# Benes switch: how stages, cells and crosstalk scale

A 4×4 switch is built from ring-based two-by-two cells, each with a leakage of −25 dB. How much unwanted light reaches an output, and how does the answer change with port count, leakage, loading and phase? Pause at each **Predict** line and answer before reading on.

## 1. Premises and dimensionless groups

- The network has $N=2^m$ inputs and outputs, with $m\ge1$.
- All inputs carry equal power $P$ at the wavelength for which the rings are set.
- A cell in either state (bar or cross) sends a fraction $1-e$ of each input's power to the intended output and $e$ to the other, with $0\le e\le\tfrac12$.
- Cells are identical and lossless. Powers add, without interference, except in Section 7.

The *direct* light at an output has obeyed every cell setting. The *leaked* light has left the wrong port of a cell at least once. Define the crosstalk

$$X=\frac{\text{leaked power}}{\text{direct power}} .$$

**Predict:** which of $P$, $N$ and $e$ can $X$ depend on?

The network is linear, so doubling $P$ doubles both powers and leaves $X$ unchanged. Hence $X=f(N,e)$. Ring radius, coupling and detuning enter through $e$ alone in this model.

A common cell transmission $t$ would multiply direct and leaked light by the same factor, $t$ per stage. It would cancel from $X$ too.

## 2. Counting stages and cells

A Benes network of size $N$ consists of a first column of $N/2$ cells, two Benes networks of size $N/2$, and a last column of $N/2$ cells. Each outer cell has one link to each subnetwork. For $N=2$ the network is one cell.

**Predict:** what does doubling the port count do to the number of stages $S$?

It adds two columns:

$$S(N)=S(N/2)+2,\qquad S(2)=1\quad\Rightarrow\quad S=2\log_2N-1 .$$

Every column holds $N/2$ cells, so the cell count is

$$C=\frac N2\,(2\log_2N-1)=N\log_2N-\frac N2 .$$

For $N=4$ this gives $S=3$ and $C=6$.

**Large $N$.** A network of two-state cells that realises all $N!$ permutations needs at least $\log_2N!$ cells, because $C$ cells have $2^C$ settings. The Benes network does realise them all (the Slepian–Duguid theorem, applied recursively). Stirling's formula gives $\log_2N!\simeq N\log_2N-N/\ln2$, so

$$\frac{C}{\log_2N!}\simeq1+\frac{1/\ln2-1/2}{\log_2N} .$$

The ratio tends to 1, with a correction that falls as $1/\log_2N$. At $N=4$ the bound is 4.58, hence at least 5 cells, against the 6 used.

## 3. Crosstalk for any leakage

**Predict:** with all inputs lit, what is the total power on a link in the middle of the network?

It is $P$. If both inputs of a cell carry $P$, each output carries $(1-e)P+eP=P$, and this repeats from column to column. The direct light has passed $S$ cells and carries $(1-e)^SP$. The rest has leaked:

$$X=\frac{1-(1-e)^S}{(1-e)^S}=(1-e)^{-S}-1 .$$

For unequal cells the same argument gives $X=\prod_j(1-e_j)^{-1}-1$ over the cells of the direct path, where $e_j$ is the leakage of cell $j$ in its present state. To first order, the leakages add.

## 4. Small leakage

Expand at fixed $S$:

$$X=Se+\frac{S(S+1)}2e^2+O(e^3).$$

The first term is the first-order crosstalk,

$$X_1=(2\log_2N-1)\,e .$$

It has a direct reading: at each of the $S$ cells on its path, the signal meets one other signal, which adds a fraction $e$.

**Predict:** how does the relative size of the next term grow with $N$?

The second term divided by the first is $(S+1)e/2$. Since $S+1=2\log_2N$,

$$X\simeq X_1\,(1+e\log_2N).$$

The two terms become equal at $e=1/\log_2N$, which marks where the linear law has lost its meaning as a leading term.

**What counts as foreign light?** Some leaked light comes from the signal's own input: it leaves the direct path and later rejoins it. Leaving takes one leak and rejoining another, so this echo is of order $e^2$ or smaller. The first-order result is therefore the same whether or not the echo is counted as crosstalk.

## 5. Large networks and strong leakage

**Many stages, weak leakage.** Let $e\to0$ with $x=Se$ fixed. From $-S\ln(1-e)=x+xe/2+\dots$,

$$X\simeq \mathrm e^{x}\left(1+\frac{xe}{2}\right)-1 ,$$

where the upright $\mathrm e$ is the base of natural logarithms. The parameter that separates the regimes is thus $Se$: linear growth for $Se\ll1$, exponential growth in $Se$ for $Se\gg1$.

**Predict:** $S$ grows as $\log N$. What does an exponential in $S$ become as a function of $N$?

A power law. Without further approximation,

$$X=(1-e)\,N^{\gamma}-1,\qquad \gamma=-2\log_2(1-e)\simeq\frac{2e}{\ln2}\quad(e\ll1).$$

**Crossover.** Direct and leaked power are equal when $X=1$, that is, when

$$e_{\times}=1-2^{-1/S}\quad\text{at fixed }N,\qquad
\log_2N_{\times}=\frac12\left[1+\frac{\ln2}{-\ln(1-e)}\right]\quad\text{at fixed }e .$$

The second expression treats $\log_2N$ as continuous.

The plot below shows the full crosstalk $X$ and the first-order law $X_1=Se$ against the leakage, for $N=4$ and $N=2^4$ with all inputs lit and powers adding. Each full curve follows its first-order line at small $e$ and then rises above it, sooner for the larger network. Direct and leaked power become equal at $e_\times$ = 0.206 for $N=4$ and already at 0.0943 for $N=2^4$.

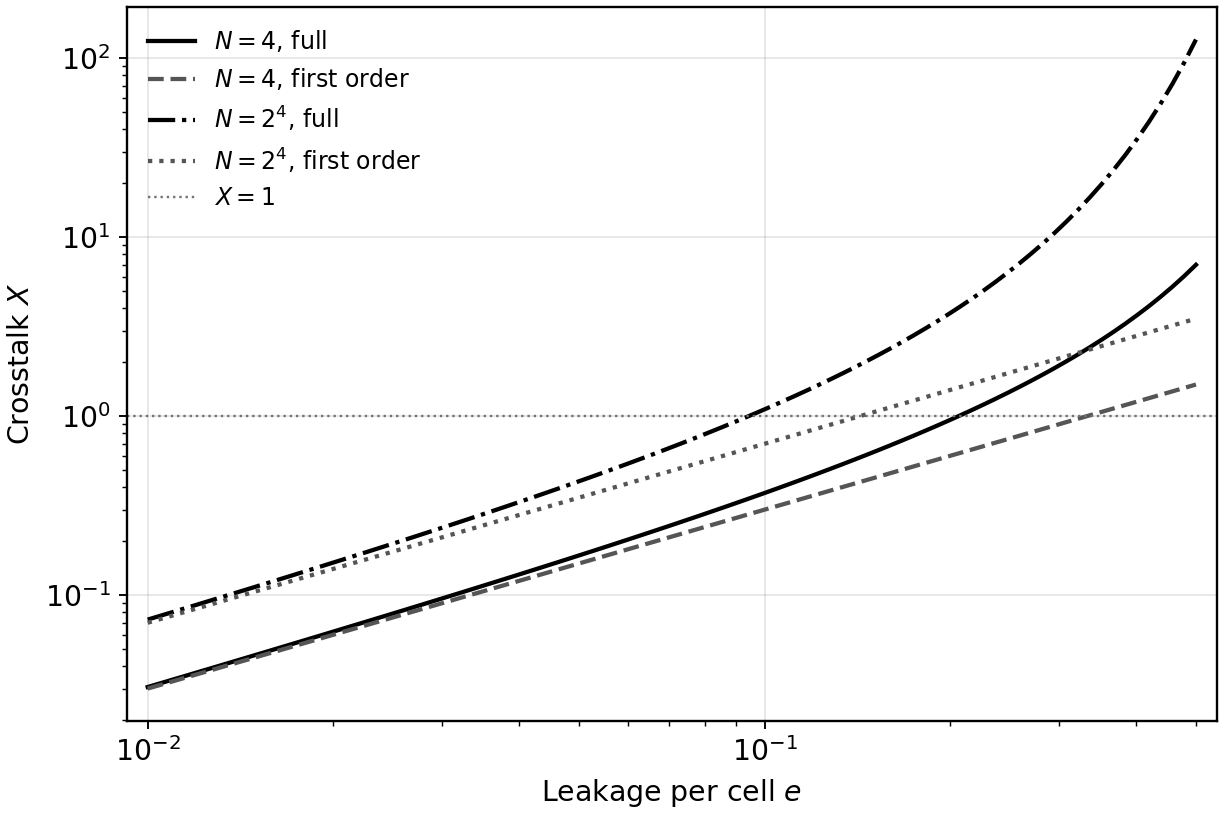

**Leakage near one half.** Put $e=\tfrac12-\delta$ with $S\delta\ll1$. Then

$$X\simeq\frac{N^2}{2}(1-2S\delta)-1 .$$

At $\delta=0$ the cells have no preferred output. There are $N/2$ paths from a given input to a given output, because the $\log_2N-1$ choices of subnetwork are free. Each path carries $2^{-S}P=2P/N^2$. One input therefore delivers $P/N$ to each output, and the ratio of foreign light to all own light is $N-1$. The larger value $N^2/2-1$ arises because $X$ counts the echo as leaked light.

## 6. Light loading

Now keep the observed signal on, and let each other input be lit independently with probability $q$.

**Predict:** is the mean crosstalk proportional to $q$ all the way down to $q=0$?

To first order it is $qSe$, since each of the $S$ meetings involves a signal that is lit with probability $q$. But the echo does not need other inputs. Take the 4×4 network with all cells in the bar state, wired so that this setting connects each input to the output of the same number. Through the other subnetwork, the signal returns after two leaks and one obeyed setting, with power $e^2(1-e)P$. Dividing by the direct power $(1-e)^3P$ and keeping the leading term of each contribution,

$$\langle X\rangle\simeq 3qe+e^2 .$$

The two terms cross at $q_\times\simeq e/3$. Above it, other signals dominate; below it, the echo sets a floor of $e^2$.

With a single other input lit, how often can its signal meet the observed one? If they share an outer cell, they travel through different subnetworks, and can meet again only in the opposite outer column. If they share no outer cell, the argument repeats inside a subnetwork. Two signals therefore meet at most twice, and one lit neighbour adds at most $2e$ to first order.

## 7. When fields add

Suppose all leaked fields have the same frequency and polarisation. Relative to the direct field, each first-order contribution has amplitude $\sqrt e$ to leading order.

**Predict:** by what factor can the leaked power exceed $Se$?

For $S\sqrt e\ll1$, the leading order consists of the $S$ contributions with a single leak. Their summed amplitude is at most $S\sqrt e$, so to this order

$$X_{\text{field}}\le S^2e ,$$

a factor $S$ above the incoherent result. Here $X_{\text{field}}$ is the power of the summed leaked field over the direct power; interference with the direct field is not included. If the phases are independent and uniformly distributed, the cross terms average to zero and the mean returns to $Se$.

## 8. Numbers for the 4×4 switch

The leakage of −25 dB means $e=10^{-2.5}$ = 0.00316.

| Quantity for $N=4$ | Value |
|---|---|
| First-order crosstalk $3e$ | 0.00949, or -20.23 dB |
| Full expression $(1-e)^{-3}-1$ | 0.00955, or -20.20 dB |
| Relative correction $e\log_2N$ | 0.63 % |
| Leading-order bound $9e$ for adding fields | -15.46 dB |
| Leakage at which $X=1$ | 0.206 |
| Loading crossover $e/3$ | 0.00105 |

In decibels the first-order rule reads $X_1[\text{dB}]=e[\text{dB}]+10\log_{10}S$. Three stages cost 4.77 dB.

**Predict:** does going from 4 to 8 ports add as many decibels as going from 8 to 16?

No. Each doubling adds $2e$ to $X_1$, a constant step in power but a shrinking one in decibels:

| $N$ | $S$ | $C$ | $X_1$ (dB) | $X$ (dB) |
|---|---|---|---|---|
| $2^2$ | 3 | 6 | -20.23 | -20.20 |
| $2^3$ | 5 | 20 | -18.01 | -17.97 |
| $2^4$ | 7 | 56 | -16.55 | -16.49 |
| $2^{10}$ | 19 | 9728 | -12.21 | -12.07 |

At this leakage, the crossover $X=1$ lies at $\log_2N_\times$ = 109.9. All sizes in the table are on the linear side.

**A requirement crosses over much earlier.** Let the incoherent crosstalk be limited to $X_t$, here −20 dB. Solving the full expression for $S$ gives

$$S_{\max}=\frac{\ln(1+X_t)}{-\ln(1-e)}\simeq\frac{X_t}{e}.$$

**Predict:** will an 8×8 switch with the same cells pass?

The result is $S_{\max}$ = 3.14. Three stages pass and five do not, so 4×4 is the largest Benes switch that meets this limit with these cells. For 8×8 the leakage would have to fall to

$$e=1-(1+X_t)^{-1/5},$$

which is -27.02 dB per cell.